**Which derivative gives which moment.** Use atomic units with $4\pi\varepsilon_0=1$ and sum over repeated indices. Let $F_{ab}=\partial F_b/\partial r_a$ and $\Theta_{ab}=\frac12\sum_i q_i(3r_ar_b-r^2\delta_{ab})_i$. For a nondegenerate state in a static external field, Buckingham's expansion, through the terms shown, is

$$\begin{aligned}U={}&U_0+q\phi-\mu^0_aF_a-\tfrac13\Theta^0_{ab}F_{ab}-\tfrac12\alpha_{ab}F_aF_b-\tfrac13A_{a,bc}F_aF_{bc}\\&-\tfrac16C_{ab,cd}F_{ab}F_{cd}-\tfrac16\beta_{abc}F_aF_bF_c-\tfrac16B_{ab,cd}F_aF_bF_{cd}-\tfrac1{24}\gamma_{abcd}F_aF_bF_cF_d.\end{aligned}$$

The moments follow from $dU=-\mu_a\,dF_a-\frac13\Theta_{ab}\,dF_{ab}$ at fixed $\phi$:

$$\begin{aligned}\mu_a&=\mu^0_a+\alpha_{ab}F_b+\tfrac13A_{a,bc}F_{bc}+\tfrac12\beta_{abc}F_bF_c+\tfrac13B_{ab,cd}F_bF_{cd}+\tfrac16\gamma_{abcd}F_bF_cF_d,\\ \Theta_{ab}&=\Theta^0_{ab}+A_{c,ab}F_c+C_{ab,cd}F_{cd}+\tfrac12B_{cd,ab}F_cF_d.\end{aligned}$$

**The problem.** In a hydrogen process plasma, a ground-state H atom has its nucleus at the origin and a proton at $z=-R$, with $R=$ 10 bohr. Treat the proton as a fixed point charge and keep the electron on the atom. A calculation retains the terms above through third degree in $F_a$ and $F_{ab}$ together. These rounded results, in atomic units, are made for the exercise, with independent standard errors:

| quantity | value | error |
|---|---|---|
| $\mu_z$ | 0.04607 | 10⁻⁵ |
| $\Theta_{zz}$ | −0.02033 | 10⁻⁵ |
| $W=U-U_0$ | -2.3783 × 10⁻⁴ | 10⁻⁸ |

Find the atom's response parameters.

**Where 1/3 becomes 1/2.** At the nucleus $F=F_z=1/R^2$ and $g=F_{zz}=-2/R^3$, while $F_{xx}=F_{yy}=-g/2$. Changing $g$ therefore changes three components, and $\frac13\Theta_{ab}\,dF_{ab}=\frac12\Theta_{zz}\,dg$.

**What symmetry leaves.** The atom is neutral. Inversion removes $\mu^0$, $A$ and $\beta$; isotropy removes $\Theta^0$. Isotropy and tracelessness give $\alpha_{ab}=\alpha\delta_{ab}$, $C_{ab,cd}F_{cd}=cF_{ab}$ and $B_{ab,cd}F_{cd}=bF_{ab}$. Hence

$$W=-\tfrac12\alpha F^2-\tfrac14cg^2-\tfrac16bF^2g,$$
$$\mu_z=\alpha F+\tfrac13bFg,\qquad \Theta_{zz}=cg+\tfrac13bF^2.$$

**The inversion.** In $D=\mu_zF+2W$ both $\alpha$ and $b$ cancel, leaving $D=-\frac12cg^2$. Thus

$$c=-\frac{2D}{g^2},\qquad b=\frac{6(D+\frac12\Theta_{zz}g)}{F^2g},\qquad \alpha=-\frac{\mu_zF+\Theta_{zz}g+4W}{F^2}.$$

**How errors carry through.** With $R$ fixed, the parameters are linear in the data, so variances add with squared coefficients. With $\sigma_D^2=F^2\sigma_\mu^2+4\sigma_W^2$,

$$\sigma_c=\frac{2\sigma_D}{g^2},\qquad \sigma_b=\frac{6}{F^2|g|}\sqrt{\sigma_D^2+\tfrac14g^2\sigma_\Theta^2},$$
$$\sigma_\alpha=\frac1{F^2}\sqrt{F^2\sigma_\mu^2+g^2\sigma_\Theta^2+16\sigma_W^2}.$$

**The answer, in atomic units.**

- $\alpha=$ 4.4996 ± 0.0011
- $c=$ 7.48 ± 0.05
- $b=$ -161 ± 3

The relative error grows from $\alpha$ to $c$ to $b$. For $c$, a small relative error in $\mu_z$ is multiplied by $|\mu_zF/D|=$ 31, because $D$ is a difference of nearly equal terms. Since $D$ also enters $b$, the errors of $c$ and $b$ are correlated, with coefficient $\sigma_D/\sqrt{\sigma_D^2+\frac14g^2\sigma_\Theta^2}=$ 0.995.

All three relative errors rise as the proton moves away, that of $b$ most steeply and that of $\alpha$ least. The curves show $\sigma_\alpha/\alpha$, $\sigma_c/c$ and $\sigma_b/|b|$ against $R$, with the parameters fixed at the values found above and the standard errors of $\mu_z$, $\Theta_{zz}$ and $W$ held at 10⁻⁵, 10⁻⁵ and 10⁻⁸ atomic units. The vertical line marks the problem's $R=$ 10 bohr.

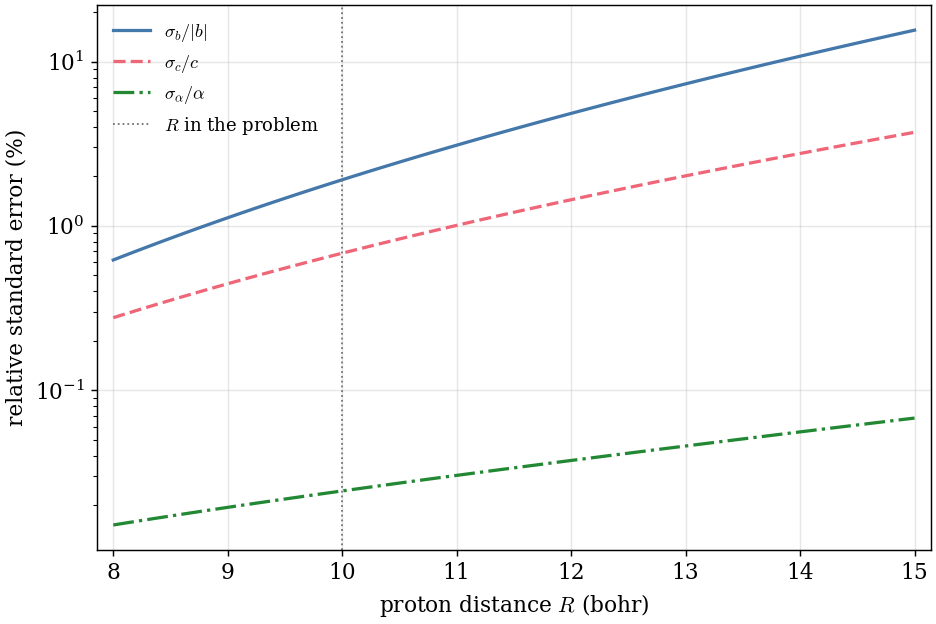

